# Picture change: what does a local operator become in a two-component theory?

**Question**

I want the expectation value of a multiplicative operator $O(\mathbf r)$, and I have a two-component wave function $\varphi$ obtained by decoupling the Dirac equation. My first guess is $\langle\varphi|O|\varphi\rangle$. Which operator has to stand there so that the result equals the four-component one, and how is its form through order $1/c^2$ derived? What do $\mathbf r$ and $r^2$ turn into? And how large is the effect for the electrostatic potential at the Sn nucleus in SnO₂, where the operator is $1/r$?

---

**Answer**

The unitary transformation that turns the Dirac spinor into $\varphi$ has to be applied to $O$ as well. In atomic units the result is

$$\tilde O=O+\frac{\nabla^2O}{8c^2}+\frac{\boldsymbol\sigma\cdot(\nabla O\times\mathbf p)}{4c^2}+\mathcal O(c^{-4}).$$

The difference $\tilde O-O$ is called the picture change. Sections 1 to 5 derive it, sections 6 to 8 work out its consequences, and section 9 evaluates it for a model of SnO₂.

## 1. Conventions and premises

I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, in which the speed of light $c$ is 137.036. The momentum is $\mathbf p=-i\nabla$ and the orbital angular momentum is $\mathbf L=\mathbf r\times\mathbf p$. Repeated Cartesian indexes are summed. The Pauli matrices obey $\sigma_i\sigma_j=\delta_{ij}+i\epsilon_{ijk}\sigma_k$, so the abbreviation $\Pi=\boldsymbol\sigma\cdot\mathbf p$ satisfies $\Pi^2=p^2$. In $\nabla O$ and $\nabla^2O$ the derivatives act on $O$ and on nothing to its right.

**Premise 1.** One electron moves in a real scalar potential energy $V(\mathbf r)$, without a vector potential. With the rest energy subtracted, its Hamiltonian and spinor are

$$H=\begin{pmatrix}V&c\Pi\\ c\Pi&V-2c^2\end{pmatrix},\qquad \Psi=\begin{pmatrix}\psi_L\\ \psi_S\end{pmatrix},\tag{1}$$

where the large and small components $\psi_L$ and $\psi_S$ have two entries each.

**Premise 2.** The property is a real function $O(\mathbf r)$ times the $4\times4$ unit matrix. Neither $O$ nor $V$ depends on $c$.

**Premise 3.** The electronic (positive-energy) states span a subspace that $H$ maps into itself. On this subspace one linear operator $X$, the same for all states, gives the small component from the large one: $\psi_S=X\psi_L$.

**Premise 4.** $X$ has an expansion in positive powers of $1/c$. The functions $V$ and $O$ are smooth, the operators act on smooth decaying spinors, and all expansions are formal series in $1/c$ at fixed $V$ and $O$.

## 2. The decoupling transformation

Apply $H$ to an electronic state with large component $f$:

$$H\begin{pmatrix}f\\ Xf\end{pmatrix}=\begin{pmatrix}(V+c\Pi X)f\\ \big(c\Pi+(V-2c^2)X\big)f\end{pmatrix}.$$

By premise 3 the lower entry must equal $X$ times the upper entry for every $f$. Hence $c\Pi+(V-2c^2)X=XV+cX\Pi X$. Dividing by $2c^2$ and rearranging gives the decoupling condition

$$X=\frac{\Pi}{2c}+\frac{[V,X]}{2c^2}-\frac{X\Pi X}{2c}.\tag{2}$$

The norm of an electronic state is $\langle\Psi|\Psi\rangle=\langle\psi_L|1+X^\dagger X|\psi_L\rangle$, so $\psi_L$ by itself does not carry the norm of $\Psi$. Define

$$R=(1+X^\dagger X)^{-1/2},\qquad R'=(1+XX^\dagger)^{-1/2},\qquad \psi_L=R\varphi .\tag{3}$$

Both roots exist because the operators in the brackets are Hermitian and not smaller than 1. With (3), $\langle\varphi|\varphi\rangle=\langle\Psi|\Psi\rangle$. Replacing $R$ by $RU$ with a unitary $U$ would preserve the norm too. I fix this freedom by taking the positive Hermitian root, so that $R^\dagger=R$; the form of $\tilde O$ refers to this convention.

Now form the two block columns

$$W_+=\begin{pmatrix}R\\ XR\end{pmatrix},\qquad W_-=\begin{pmatrix}-X^\dagger R'\\ R'\end{pmatrix}.$$

Multiplying out gives

$$W_+^\dagger W_+=R(1+X^\dagger X)R=1,\qquad W_-^\dagger W_-=R'(1+XX^\dagger)R'=1,$$

$$W_-^\dagger W_+=R'(-X+X)R=0.$$

The range of $W_+$ is the electronic subspace. A spinor with components $(f,g)$ is orthogonal to this subspace when $f+X^\dagger g=0$, which places it in the range of $W_-$. The two ranges therefore fill the whole space, and $W=(W_+,W_-)$ is unitary.

Since $H$ is Hermitian and maps the electronic subspace into itself, it also maps the orthogonal complement into itself. Thus $W^\dagger HW$ is block diagonal. Its upper block $h=W_+^\dagger HW_+$ is the two-component Hamiltonian, and $H\Psi=E\Psi$ becomes $h\varphi=E\varphi$ with $\Psi=W_+\varphi$.

## 3. The transformed property

For two electronic states $\Psi_a=W_+\varphi_a$ and $\Psi_b=W_+\varphi_b$,

$$\langle\Psi_a|O|\Psi_b\rangle=\langle\varphi_a|W_+^\dagger OW_+|\varphi_b\rangle .$$

By premise 2, $O$ acts in the same way on both components and does not mix them. The operator that reproduces all four-component matrix elements between electronic states is therefore

$$\tilde O=W_+^\dagger OW_+=R^\dagger\,(O+X^\dagger OX)\,R.\tag{4}$$

No expansion has been used so far. The term $O$ in the bracket comes from the large component, the term $X^\dagger OX$ from the small component, and the factors $R$ restore the normalisation. For $O=1$, (3) and (4) give $\tilde O=1$.

The transformed property also has a block that connects the two subspaces:

$$O_{-+}=W_-^\dagger OW_+=R'\,[O,X]\,R.\tag{5}$$

It does not enter matrix elements of $O$ between electronic states, but it enters the transform of a product, as section 6 shows.

## 4. Expansion in powers of 1/c

Insert $X=\sum_{k\ge1}X_kc^{-k}$ into (2). The coefficient of $c^{-k}$ on the right contains no $X_j$ with $j\ge k$, so the coefficients follow one after another and are unique. Equation (2) is unchanged when $c\to-c$ and $X\to-X$ together. By uniqueness, the even coefficients vanish. The orders $c^{-1}$ and $c^{-3}$ give

$$X_1=\frac{\Pi}{2},\qquad X_3=\frac{[V,X_1]}{2}-\frac{X_1\Pi X_1}{2}=\frac{[V,\Pi]}{4}-\frac{\Pi^3}{8}.\tag{6}$$

Because $X$ is odd in $1/c$, the operators $X^\dagger X$, $R$ and $X^\dagger OX$ are even, and so is $\tilde O$. With $X^\dagger X=p^2/(4c^2)+\mathcal O(c^{-4})$ and the binomial series for the root,

$$R=1-\frac{p^2}{8c^2}+\mathcal O(c^{-4}),\qquad X^\dagger OX=\frac{\Pi O\Pi}{4c^2}+\mathcal O(c^{-4}).$$

Put these into (4) and keep the order of the factors:

$$\tilde O=O+\frac{D[O]}{c^2}+\mathcal O(c^{-4}),\qquad D[O]=\frac14\,\Pi O\Pi-\frac18\,(p^2O+Op^2).\tag{7}$$

Since $[\Pi,[\Pi,O]]=\Pi^2O-2\Pi O\Pi+O\Pi^2$ and $\Pi^2=p^2$, the correction is a double commutator:

$$D[O]=-\frac18\,[\Pi,[\Pi,O]].\tag{8}$$

The potential first appears in $X_3$, which reaches $\tilde O$ at order $c^{-4}$. The operator $D[O]$ is therefore independent of $V$.

## 5. Evaluating the double commutator

From $[p_j,O]=-i\,\partial_jO$, the inner commutator is

$$[\Pi,O]=-i\,\sigma_j\,\partial_jO.$$

For the outer one, move $p_i$ to the right of $\partial_jO$:

$$[\Pi,\sigma_j\partial_jO]=\sigma_i\sigma_j\,p_i\,(\partial_jO)-\sigma_j\sigma_i\,(\partial_jO)\,p_i=-i\,\sigma_i\sigma_j\,(\partial_i\partial_jO)+[\sigma_i,\sigma_j]\,(\partial_jO)\,p_i .$$

In the first term $\partial_i\partial_jO$ is symmetric in $i$ and $j$. The antisymmetric part of $\sigma_i\sigma_j$ drops out, which leaves $-i\nabla^2O$. In the second term $[\sigma_i,\sigma_j]=2i\epsilon_{ijk}\sigma_k$, and $\epsilon_{ijk}(\partial_jO)p_i=-(\nabla O\times\mathbf p)_k$. This term is therefore $-2i\,\boldsymbol\sigma\cdot(\nabla O\times\mathbf p)$. Multiplying both by the factor $-i$ of the inner commutator gives

$$[\Pi,[\Pi,O]]=-\nabla^2O-2\,\boldsymbol\sigma\cdot(\nabla O\times\mathbf p).$$

With (7) and (8), under premises 1 to 4,

$$\boxed{\;\tilde O=O+\frac{\nabla^2O}{8c^2}+\frac{\boldsymbol\sigma\cdot(\nabla O\times\mathbf p)}{4c^2}+\mathcal O(c^{-4})\;}\tag{9}$$

The spin term is Hermitian: the adjoint of $\nabla O\times\mathbf p$ is $-\mathbf p\times\nabla O$, and the two are equal because the curl of a gradient vanishes. In SI units the two corrections read $\hbar^2\nabla^2O/(8m_e^2c^2)$ and $\hbar\,\boldsymbol\sigma\cdot(\nabla O\times\mathbf p)/(4m_e^2c^2)$.

Equation (9) can be restated as a relation between densities. Write $\int O\,\Psi^\dagger\Psi\,d^3r=\langle\varphi|\tilde O|\varphi\rangle$, use $\boldsymbol\sigma\cdot(\nabla O\times\mathbf p)=\nabla O\cdot(\mathbf p\times\boldsymbol\sigma)$, and remove the derivatives from $O$ by partial integration. Since $O$ is arbitrary,

$$\Psi^\dagger\Psi=\varphi^\dagger\varphi+\frac{\nabla^2(\varphi^\dagger\varphi)}{8c^2}-\frac{\nabla\cdot\big[\varphi^\dagger(\mathbf p\times\boldsymbol\sigma)\varphi\big]}{4c^2}+\mathcal O(c^{-4}).$$

Your first guess averages $O$ over $\varphi^\dagger\varphi$, which differs from the Dirac density by these two terms. Both are divergences, so they redistribute probability without changing its integral.

## 6. Position and squared radius

For $O=x_i$ the Laplacian vanishes and the gradient is the unit vector $\mathbf e_i$. Since $\boldsymbol\sigma\cdot(\mathbf e_i\times\mathbf p)=(\mathbf p\times\boldsymbol\sigma)_i$,

$$\tilde{\mathbf r}=\mathbf r+\frac{\mathbf p\times\boldsymbol\sigma}{4c^2}+\mathcal O(c^{-4}).\tag{10}$$

For $O=r^2$ we have $\nabla^2r^2=6$ and $\nabla r^2\times\mathbf p=2\mathbf L$, so

$$\widetilde{r^2}=r^2+\frac{3}{4c^2}+\frac{\boldsymbol\sigma\cdot\mathbf L}{2c^2}+\mathcal O(c^{-4}).\tag{11}$$

Squaring (10) does not give (11). The cross terms $\mathbf r\cdot(\mathbf p\times\boldsymbol\sigma)$ and $(\mathbf p\times\boldsymbol\sigma)\cdot\mathbf r$ each equal $\boldsymbol\sigma\cdot\mathbf L$, so through order $c^{-2}$ the square is $r^2+\boldsymbol\sigma\cdot\mathbf L/(2c^2)$, without the constant.

The constant comes from the block (5). Inserting $W_+W_+^\dagger+W_-W_-^\dagger=1$ between the two factors of $O^2$ gives

$$\widetilde{O^2}=\tilde O^{\,2}+O_{-+}^\dagger O_{-+}.$$

To leading order $O_{-+}=[O,\Pi]/(2c)=i\,\boldsymbol\sigma\cdot\nabla O/(2c)$, so the last term is $|\nabla O|^2/(4c^2)$. Each of the three Cartesian coordinates contributes $1/(4c^2)$, and their sum is the $3/(4c^2)$ of (11).

## 7. The Hamiltonian and the two parts of the correction

An expectation value through order $c^{-2}$ needs $\varphi$ to that order, and hence $h$. The upper row of $HW_+=W_+h$ reads $(V+c\Pi X)R=Rh$, so $h=R^{-1}(V+c\Pi X)R$. From (6),

$$V+c\Pi X=\frac{p^2}{2}+V+\frac1{c^2}\left(\frac{\Pi V\Pi-p^2V}{4}-\frac{p^4}{8}\right)+\mathcal O(c^{-4}).$$

The factors $R^{-1}$ and $R$ add $[p^2,V]/(8c^2)$. The terms of order $c^{-2}$ that contain $V$ then combine to $\tfrac14\Pi V\Pi-\tfrac18(p^2V+Vp^2)$, which is $D[V]$. Thus

$$h=\frac{p^2}{2}+V+\frac1{c^2}\left(-\frac{p^4}{8}+D[V]\right)+\mathcal O(c^{-4}).\tag{12}$$

The $p^4$ term is the mass-velocity term. The two parts of $D[V]$ are the Darwin and spin-orbit terms, which are therefore the picture change of the potential energy at order $c^{-2}$. Because $D$ is linear, replacing $V$ by $V+\lambda O$ in (1) changes $h$ by $\lambda\tilde O$ through order $c^{-2}$. Adding the perturbation before decoupling and transforming the operator afterwards thus agree to this order.

Write a normalised eigenfunction of (12) as $\varphi=\varphi_0+\varphi_2/c^2+\dots$, where $\varphi_0$ is the nonrelativistic limit. Then

$$\langle\Psi|O|\Psi\rangle=\langle\varphi_0|O|\varphi_0\rangle+\frac{2\,\mathrm{Re}\langle\varphi_0|O|\varphi_2\rangle}{c^2}+\frac{\langle\varphi_0|D[O]|\varphi_0\rangle}{c^2}+\mathcal O(c^{-4}).\tag{13}$$

The second term is the change of the wave function, and the third is the picture change. Your guess $\langle\varphi|O|\varphi\rangle$ contains the second and omits the third, although both are of order $c^{-2}$.

## 8. The operator 1/r

An electron at distance $r$ from a nucleus produces the electrostatic potential $-1/r$ there. This function is not smooth, so I first replace $1/r$ by $O_w=(r^2+w^2)^{-1/2}$, in the property and in any Coulomb potential $V$. Its derivatives are

$$\nabla O_w=-\frac{\mathbf r}{(r^2+w^2)^{3/2}},\qquad \nabla^2O_w=-\frac{3w^2}{(r^2+w^2)^{5/2}}.$$

The Laplacian integrates to $-4\pi$ for every $w$ and concentrates at the origin as $w\to0$. Taking the coefficient of $c^{-2}$ first and the limit $w\to0$ afterwards gives

$$D[1/r]=-\frac{\pi}{2}\,\delta(\mathbf r)-\frac{\boldsymbol\sigma\cdot\mathbf L}{4r^3}.\tag{14}$$

The spin term is zero on s states, since $\boldsymbol\sigma\cdot\mathbf L$ annihilates them at every $w$. Equation (14) defines the $c^{-2}$ coefficient in this order of limits; the remainder in (9) rests on premise 4 and is not claimed for $w=0$.

**Picture change in a Coulomb field.** Take $V=-\zeta/r$ and a state with quantum numbers $n$, $l$, $j$. Set $\kappa=-(l+1)$ for $j=l+\tfrac12$ and $\kappa=l$ for $j=l-\tfrac12$. Then $\boldsymbol\sigma\cdot\mathbf L=-(\kappa+1)$ and $\kappa(\kappa+1)=l(l+1)$. The nonrelativistic hydrogenic states have energy $E_0=-\zeta^2/(2n^2)$ and

$$\langle r^{-1}\rangle_0=\frac{\zeta}{n^2},\qquad \langle r^{-2}\rangle_0=\frac{\zeta^2}{n^3(l+\frac12)},\qquad \langle r^{-3}\rangle_0=\frac{\zeta^3}{n^3\,l(l+\frac12)(l+1)},$$

the last for $l>0$. The density at the origin is $\zeta^3/(\pi n^3)$ for $l=0$ and zero for $l>0$. The contact term of (14) for $l=0$ and its spin term for $l>0$ lead to one formula:

$$\langle D[1/r]\rangle_0=d\,\zeta^3,\qquad d=\frac{1}{2n^3\kappa(2l+1)}.\tag{15}$$

**Change of the wave function.** The Schrödinger equation gives $p^2\varphi_0=2(E_0+\zeta/r)\varphi_0$. Taking the squared norm of both sides and inserting the averages above,

$$\frac{\langle p^4\rangle_0}{8}=\mu\,\zeta^4,\qquad \mu=\frac{1}{n^3(2l+1)}-\frac{3}{8n^4}.$$

Now add the untransformed perturbation $-\lambda/r$ to (12). The nonrelativistic states become hydrogenic with charge $\zeta+\lambda$, while the operator $D[V]=-\zeta D[1/r]$ keeps the charge $\zeta$. All terms conserve $\kappa$ and the projection of the total angular momentum, and at fixed values of these the levels are nondegenerate. First-order perturbation theory in $c^{-2}$ therefore gives

$$E(\lambda)=-\frac{(\zeta+\lambda)^2}{2n^2}-\frac{\mu\,(\zeta+\lambda)^4+d\,\zeta\,(\zeta+\lambda)^3}{c^2}.$$

By the Hellmann–Feynman theorem, $-dE/d\lambda$ at $\lambda=0$ is the untransformed expectation value. Through order $c^{-2}$,

$$\langle\varphi|r^{-1}|\varphi\rangle=\frac{\zeta}{n^2}+(4\mu+3d)\,\frac{\zeta^3}{c^2}.\tag{16}$$

Adding (15), as (13) requires, turns $4\mu+3d$ into $4(\mu+d)$. For either sign of $\kappa$ one has $(2\kappa+1)/[\kappa(2l+1)]=1/|\kappa|$, so through the same order

$$\langle\varphi|\widetilde{r^{-1}}|\varphi\rangle=\frac{\zeta}{n^2}+\frac{2\zeta^3}{n^3c^2}\left(\frac1{|\kappa|}-\frac{3}{4n}\right).\tag{17}$$

**Comparison with the Dirac equation.** For a point charge with $\zeta<c$, Sommerfeld's fine-structure formula gives the eigenvalues of (1) as

$$E=c^2\left(\frac{n_r+\gamma}{N}-1\right),$$

with $n_r=n-|\kappa|$, $\gamma=\sqrt{\kappa^2-\zeta^2/c^2}$ and $N=\sqrt{(n_r+\gamma)^2+\zeta^2/c^2}$. Since $\partial H/\partial\zeta=-1/r$, the Hellmann–Feynman theorem and $d\gamma/d\zeta=-\zeta/(c^2\gamma)$ give

$$\langle\Psi|r^{-1}|\Psi\rangle=-\frac{\partial E}{\partial\zeta}=\frac{\zeta\,(\kappa^2+n_r\gamma)}{\gamma N^3}.\tag{18}$$

Expanding (18) through order $c^{-2}$ reproduces (17). For the 1s state, (18) is $\zeta/\gamma=\zeta+\zeta^3/(2c^2)+\dots$ Here $\mu=\tfrac58$ and $d=-\tfrac12$, so (16) gives $\zeta+\zeta^3/c^2$. Leaving out the picture change thus doubles the leading relativistic correction of this state.

## 9. Illustration: the potential at the Sn nucleus in SnO₂

The quantity is the electrostatic potential $\Phi$ at one Sn nucleus, produced by all charges other than that nucleus. One atomic unit of potential is 27.211 V. I use an ionic model, and the numbers below are results of this model.

**The lattice.** The rutile cell has the compiled room-temperature lattice constants $a_L$ = 4.73735 Å and $c_L$ = 3.1864 Å (Hiroi 2015). In fractional coordinates, Sn sits at $(0,0,0)$ and $(\tfrac12,\tfrac12,\tfrac12)$, and O sits at $\pm(u,u,0)$ and $\pm(\tfrac12+u,\tfrac12-u,\tfrac12)$. I assume $u$ = 0.3. All ions other than the central one are classical point charges with the assumed values $q_{\rm Sn}$ = +4 and $q_{\rm O}=-q_{\rm Sn}/2$, so they contribute no picture change.

For this neutral, centrosymmetric cell of volume $\Omega=a_L^2c_L$, Ewald's formula gives their potential at the origin:

$$\Phi_{\rm lat}=\sum_{r_s\ne0}q_s\frac{\operatorname{erfc}(\eta r_s)}{r_s}+\frac{4\pi}{\Omega}\sum_{\mathbf G\ne0}S(\mathbf G)\frac{e^{-G^2/4\eta^2}}{G^2}-\frac{2\eta\,q_{\rm Sn}}{\sqrt\pi}.$$

Here $\mathbf r_s$ are the ion positions, $\mathbf G$ the reciprocal lattice vectors, and $S(\mathbf G)=\sum_{s\in\text{cell}}q_s\cos(\mathbf G\cdot\mathbf r_s)$. The zero of potential is the cell average for the point-charge lattice. With $5\times5\times5$ cells and as many reciprocal points, the splitting parameters $\eta a_L$ = 2.5 and 2 agree to one part in $10^4$ and give $\Phi_{\rm lat}$ = -42.8 V.

**The central ion.** Its 46 electrons fill the subshells 1s, 2s, 2p, 3s, 3p, 3d, 4s, 4p and 4d. I assume that each electron of shell $n$ moves independently in a potential $-\zeta_n/r$, with the assumed effective charges listed in the table, and that the contributions add. A shell with $b$ filled subshells, $l=0,\dots,b-1$, holds $2b^2$ electrons.

Each level $\kappa$ holds $2|\kappa|$ electrons. In a filled subshell with $l>0$, the sum of $d$ is proportional to $2l/l-2(l+1)/(l+1)=0$. The spin terms cancel, and the two s electrons leave $\sum d=-1/n^3$ for the shell. The sum of $\mu$ over the shell is $2b/n^3-3b^2/(4n^4)$.

Including the electron's negative charge, (15) and (16) give the nonrelativistic contribution of one shell and its wave-function and picture-change contributions at order $c^{-2}$:

$$\Phi_0=-\frac{2b^2\zeta_n}{n^2},\qquad \Phi_{\rm wf}=-\frac{\zeta_n^3}{n^3c^2}\left(8b-\frac{3b^2}{n}-3\right),\qquad \Phi_{\rm pc}=+\frac{\zeta_n^3}{n^3c^2}.$$

Summed over the shells, the picture change at order $c^{-2}$ is $\pi\rho_0(0)/(2c^2)$, where $\rho_0(0)=\sum_n2\zeta_n^3/(\pi n^3)$ is the nonrelativistic electron density at the nucleus. The four-component value $\Phi_{\rm D}$ is minus the sum of (18) over the occupied states.

| $n$ | $b$ | $\zeta_n$ (assumed) | $\Phi_0$ (V) | $\Phi_{\rm wf}$ (V) | $\Phi_{\rm pc}$ (V) | $\Phi_{\rm D}$ (V) |
|---|---|---|---|---|---|---|
| 1 | 1 | 50 | -2721.1 | -362.3 | 181.1 | -2922.6 |
| 2 | 2 | 46 | -2503.4 | -123.4 | 17.6 | -2618.3 |
| 3 | 3 | 35 | -1904.8 | -27.6 | 2.3 | -1930.9 |
| 4 | 3 | 20 | -612.3 | -2.6 | 0.2 | -614.7 |
| sum | | | -7741.6 | -515.9 | 201.2 | -8086.5 |

Adding $\Phi_{\rm lat}$ to the sums gives the potential at the nucleus:

- Nonrelativistic: -7784.4 V.
- Through order $c^{-2}$, with the untransformed operator: -8300.3 V.
- Through order $c^{-2}$, with the transformed operator: -8099.0 V.
- Four-component: -8129.3 V.

With the untransformed operator the potential lies 171.0 V below the four-component value. With the transformed operator it lies 30.2 V above it, and this remainder is the sum of the terms of (18) beyond order $c^{-2}$.

How do these two errors depend on the charge that the electrons see? The plot shows the relativistic correction to the potential from the 1s pair as a function of $\zeta_1$, with Sn marked at $\zeta_1$ = 50: the four-component result $\Phi_{\rm D}-\Phi_0$, the transformed result $\Phi_{\rm wf}+\Phi_{\rm pc}$, and the untransformed result $\Phi_{\rm wf}$. The transformed curve follows the four-component one at small charge and departs from it as the higher orders grow, whereas the untransformed curve is twice the transformed one at every charge and is thus wrong already in leading order.

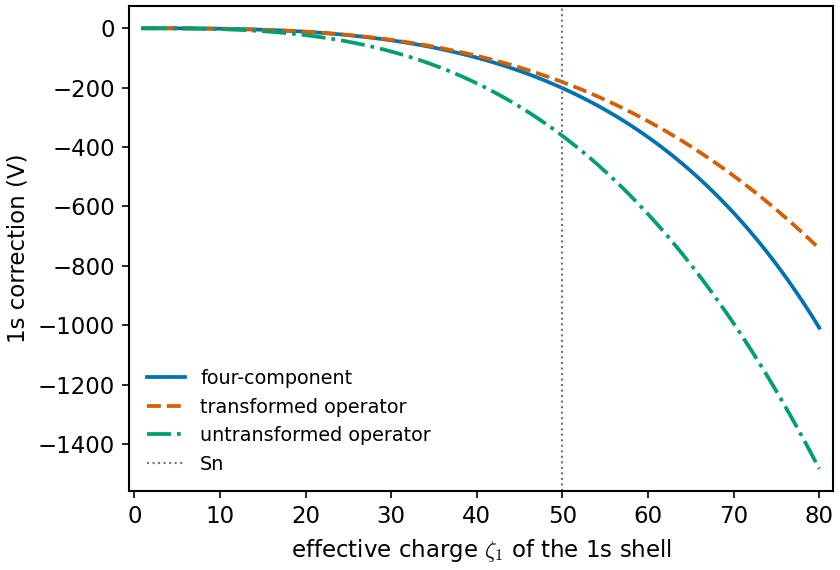

In this model the order-$c^{-2}$ term of the picture change raises the potential at the Sn nucleus by 201.2 V, of which the 1s pair supplies 90 %. Omitting this term overstates the magnitude of the order-$c^{-2}$ correction, -314.6 V, by a factor of 1.64.